# Thermal runaway limit of a unipolar diode at steady current: solution key

## Problem

A model β-Ga₂O₃ Schottky diode carries a steady forward current density $J$ and is cooled from its bottom side. The following premises define the model.

- Conduction is unipolar. The barrier drop is neglected, so the dissipated power per area is $J^2R(T)$.
- The specific resistance is $R(T)=R_0\,(T/T_0)^a$, with $T$ the absolute temperature and an assumed exponent $a=3/2$.
- The heated region has one uniform temperature $T$. All its heat leaves through the bottom, across a temperature-independent area-specific thermal resistance $Z$.
- The coolant is held at $T_0$, which is also the reference temperature of $R_0$. Part (f) separates these two roles.
- The heated region has a constant heat capacity per area $C>0$.

The data are $T_0=$ 300 K, an assumed $R_0=$ 0.005 Ω cm² and an assumed $Z=$ 0.5 K cm²/W. All numerical results below belong to this model diode.

Tasks:

- (a) Set up the heat balance in dimensionless form.
- (b) Solve it in closed form and find the largest steady current.
- (c) Evaluate the solution.
- (d) Decide which steady states are stable, and describe the heating above the limit.
- (e) Derive the limit for any $a>1$ and compare it with (b).
- (f) Find the limit for a coolant temperature $T_c\neq T_0$.
- (g) Show what changes when the voltage is held fixed instead of the current.

## (a) Heat balance (3 points)

With one temperature, the energy balance per area is

$$C\,\frac{dT}{dt}=J^2R_0\left(\frac{T}{T_0}\right)^a-\frac{T-T_0}{Z}.$$

Define

$$\theta=\frac{T}{T_0},\qquad \tau=\frac{t}{ZC},\qquad j=\frac{ZR_0J^2}{T_0}.$$

Multiplication of the balance by $Z/T_0$ gives

$$\frac{d\theta}{d\tau}=f(\theta)=j\,\theta^a-(\theta-1).$$

A steady state satisfies $f(\theta)=0$, that is,

$$\theta-1=j\,\theta^a .$$

For $j>0$ the right-hand side is positive, so each steady state has $\theta>1$. This single equation is the smallest model of the problem: it has one thermal node and one unknown.

## (b) Closed solution for $a=3/2$ (6 points)

**Reduction to a cubic.** Set $u=\theta^{-1/2}$, so that $0<u<1$ for $\theta>1$. Division of $\theta-1=j\theta^{3/2}$ by $\theta^{3/2}$ gives

$$u-u^3=j .$$

**Trigonometric form.** Each $u$ between 0 and 1 can be written as

$$u=\frac{2}{\sqrt3}\sin\psi,\qquad 0<\psi<\frac{\pi}{3}.$$

The identity $\sin3\psi=3\sin\psi-4\sin^3\psi$ then gives

$$u-u^3=\frac{2}{3\sqrt3}\,\sin3\psi .$$

The steady-state condition is therefore

$$\sin3\psi=\frac{j}{j_m},\qquad j_m=\frac{2}{3\sqrt3}.$$

**The limit.** A sine does not exceed 1, so no steady state exists for $j>j_m$. In terms of the current density,

$$J_{\max}^2=\frac{2}{3\sqrt3}\,\frac{T_0}{ZR_0}.$$

**The two steady temperatures.** For $0<J<J_{\max}$ define

$$\psi_0=\frac13\arcsin\frac{J^2}{J_{\max}^2},\qquad 0<\psi_0<\frac{\pi}{6}.$$

In the allowed interval the condition has the two solutions $\psi=\psi_0$ and $\psi=\pi/3-\psi_0$. Since $\theta=1/u^2=3/(4\sin^2\psi)$, the cooler and the hotter steady temperatures are

$$T_-=\frac{3T_0}{4\sin^2(\pi/3-\psi_0)},\qquad T_+=\frac{3T_0}{4\sin^2\psi_0}.$$

The third root of the cubic is $u=-(2/\sqrt3)\sin(\pi/3+\psi_0)$. It is negative and corresponds to no temperature, because $u=\sqrt{T_0/T}>0$.

**Check at the ends.** For $J\to0$ one has $\psi_0\to0$, hence $T_-\to T_0$ and $T_+\to\infty$. For $J\to J_{\max}$ one has $\psi_0\to\pi/6$, and both temperatures tend to

$$T_m=3T_0 .$$

## (c) Numbers (3 points)

The data give $J_{\max}=$ 215 A/cm² and $T_m=$ 900 K. The closed formulas give the following steady states.

| $J/J_{\max}$ | $J$ (A/cm²) | $T_-$ (K) | $T_+$ (K) |
|---|---|---|---|
| 0.8 | 172 | 424 | 4270 |
| 0.9 | 193 | 503 | 2350 |
| 0.99 | 213 | 726 | 1160 |
| 1 | 215 | 900 | 900 |

The two columns approach each other as the current rises and meet at the limit.

The steady states form a single curve with its maximum at $T_m=$ 900 K; the cooler temperature $T_-$ lies to the left of the maximum and the hotter one $T_+$ to the right. Plotted is $J^2/J_{\max}^2$ against the steady temperature, with $T_0=$ 300 K and $a=3/2$ held fixed.

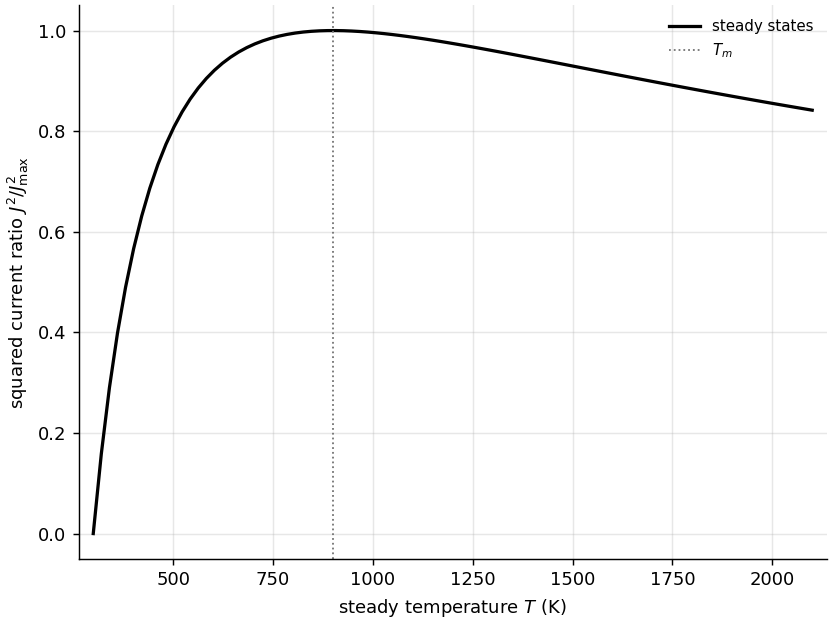

The way they meet follows from an expansion of the steady-state curve about $\theta=3$:

$$\frac{J^2}{J_{\max}^2}=\frac{3\sqrt3}{2}\,\frac{\theta-1}{\theta^{3/2}}=1-\frac{(\theta-3)^2}{24}+O\big((\theta-3)^3\big).$$

The linear term is absent. Hence, to leading order below the limit,

$$T_\pm\simeq T_0\left[3\pm\sqrt{24\left(1-\frac{J^2}{J_{\max}^2}\right)}\right].$$

The slope $dT_-/dJ$ therefore diverges as $J\to J_{\max}$.

## (d) Stability and heating above the limit (5 points)

**Small deviations.** A deviation $\delta$ from a steady state obeys $d\delta/d\tau=f'(\theta)\,\delta$. At a steady state $j=(\theta-1)\theta^{-a}$, so

$$f'(\theta)=a\,j\,\theta^{a-1}-1=\frac{a(\theta-1)}{\theta}-1=\frac{(a-1)\theta-a}{\theta}.$$

For $a=3/2$ this is negative when $\theta<3$ and positive when $\theta>3$. The state at $T_-$ is stable and the state at $T_+$ is unstable.

**Large deviations.** For $0<J<J_{\max}$ the function $f$ is positive for $1\le\theta<T_-/T_0$, negative between the two roots, and positive above $T_+/T_0$. A diode that starts at the coolant temperature therefore warms up to $T_-$. A diode started between $T_-$ and $T_+$ cools down to $T_-$. A diode started above $T_+$ heats without bound. Thus $T_+$ is the threshold temperature for runaway at the given current.

**At the limit.** For $J=J_{\max}$ one has $f(3)=0$, and $f$ is positive on both sides of $\theta=3$. The temperature approaches $T_m$ from below, but an upward deviation grows. The stable steady temperatures thus fill the range $T_0\le T<T_m$, and $T_m$ is its marginal end point.

**Above the limit.** For $j>j_m$ the function $f$ is positive for all $\theta\ge1$, so the temperature rises without bound. With $u=\theta^{-1/2}$,

$$d\theta=-2u^{-3}\,du,\qquad f=u^{-3}\,(u^3-u+j).$$

The time from $T=T_0$ to the divergence is therefore

$$t_\infty=2ZC\int_0^1\frac{du}{u^3-u+j}.$$

The denominator is at least $j-j_m>0$, so $t_\infty$ is finite. For $J/J_{\max}=$ 1.1 the integral gives $t_\infty/(ZC)=$ 12.6.

## (e) General exponent and comparison (5 points)

For any $a>1$ write the steady-state condition as

$$j=g(\theta),\qquad g(\theta)=(\theta-1)\,\theta^{-a}.$$

Its derivative is

$$g'(\theta)=\theta^{-a-1}\,\big[a-(a-1)\theta\big].$$

Thus $g$ rises from $g(1)=0$ up to

$$\theta_m=\frac{a}{a-1}$$

and falls beyond it. Since $a>1$, $g\to0$ for $\theta\to\infty$. With $\theta_m-1=1/(a-1)$ the maximum is

$$g(\theta_m)=\frac{1}{a-1}\left(\frac{a-1}{a}\right)^a=\frac{(a-1)^{a-1}}{a^a}.$$

No steady state exists for larger $j$. The general result is

$$J_{\max}^2=\frac{T_0}{ZR_0}\,\frac{(a-1)^{a-1}}{a^a},\qquad T_m=\frac{a\,T_0}{a-1}.$$

The formula for $f'$ in part (d) changes sign at this same $\theta_m$. For every $a>1$ the stable branch therefore ends where the current is largest.

**Comparison at $a=3/2$.**

| Quantity | Cubic of part (b) | General formula |
|---|---|---|
| $ZR_0J_{\max}^2/T_0$ | $2/(3\sqrt3)=$ 0.38490 | 0.38490 |
| $T_m/T_0$ | 3 | 3 |

The one-node model reproduces the general statement because both use the same balance. The cubic adds the two temperatures in closed form.

**Role of the parameters.** $R_0$ and $Z$ enter through the product $ZR_0$ in $j$. If $Z$ is doubled, $J_{\max}$ falls by the factor $\sqrt2$, while $T_m$ stays the same. The end-point temperature is fixed by $a$ and the coolant temperature.

## (f) Coolant at another temperature (4 points)

Let $R_0$ still be the specific resistance at $T_0$, and let the coolant be at $T_c$. The steady balance is

$$T-T_c=ZJ^2R_0\left(\frac{T}{T_0}\right)^a .$$

With $\theta_c=T/T_c$ it becomes

$$\theta_c-1=j_c\,\theta_c^{\,a},\qquad j_c=\frac{ZR_0J^2}{T_c}\left(\frac{T_c}{T_0}\right)^a .$$

This is the equation of part (e) with $j_c$ in place of $j$. Its limit is

$$J_{\max}^2(T_c)=\frac{T_0}{ZR_0}\left(\frac{T_0}{T_c}\right)^{a-1}\frac{(a-1)^{a-1}}{a^a},\qquad T_m=\frac{a\,T_c}{a-1}.$$

Hence

$$\frac{J_{\max}(T_c)}{J_{\max}(T_0)}=\left(\frac{T_0}{T_c}\right)^{(a-1)/2}.$$

For $T_c=$ 350 K and $a=3/2$ this ratio is 0.962. The limit becomes 207 A/cm², and the end-point temperature becomes 1050 K. A warmer coolant lowers the largest current and raises the temperature at which the stable branch ends.

## (g) Fixed voltage (4 points)

Let the coolant again be at $T_0$, and let the voltage $V=JR(T)$ across the diode be held fixed. The dissipated power per area is then $V^2/R(T)$, and the balance reads

$$\frac{d\theta}{d\tau}=v\,\theta^{-a}-(\theta-1),\qquad v=\frac{ZV^2}{R_0T_0}.$$

For $v>0$ the right-hand side decreases strictly with $\theta$, so a steady state is stable. The steady-state condition is $v=\theta^a(\theta-1)$, and

$$\frac{d}{d\theta}\big[\theta^a(\theta-1)\big]=\theta^{a-1}\big[(a+1)\theta-a\big]>0\qquad(\theta\ge1).$$

Its right-hand side grows from 0 to infinity. Each voltage thus has one steady temperature, and the model has no runaway limit at fixed voltage.

The steady states are the same points $(J,V,T)$ as before, since both drives obey the same steady balance. Along them $T$ rises with $V$, while $J$ passes through its maximum at $T_m$. The voltage at this point is

$$V_m=J_{\max}R_0\left(\frac{a}{a-1}\right)^a,$$

which is 5.58 V for the model diode. The power per area there is

$$J_{\max}V_m=\frac{T_m-T_0}{Z}=\frac{T_0}{(a-1)Z},$$

or 1200 W/cm². For $V>V_m$ the steady current falls as the voltage rises, so the differential resistance $dV/dJ$ is negative. These states are the hot branch $T_+$: they are stable at fixed voltage and unstable at fixed current.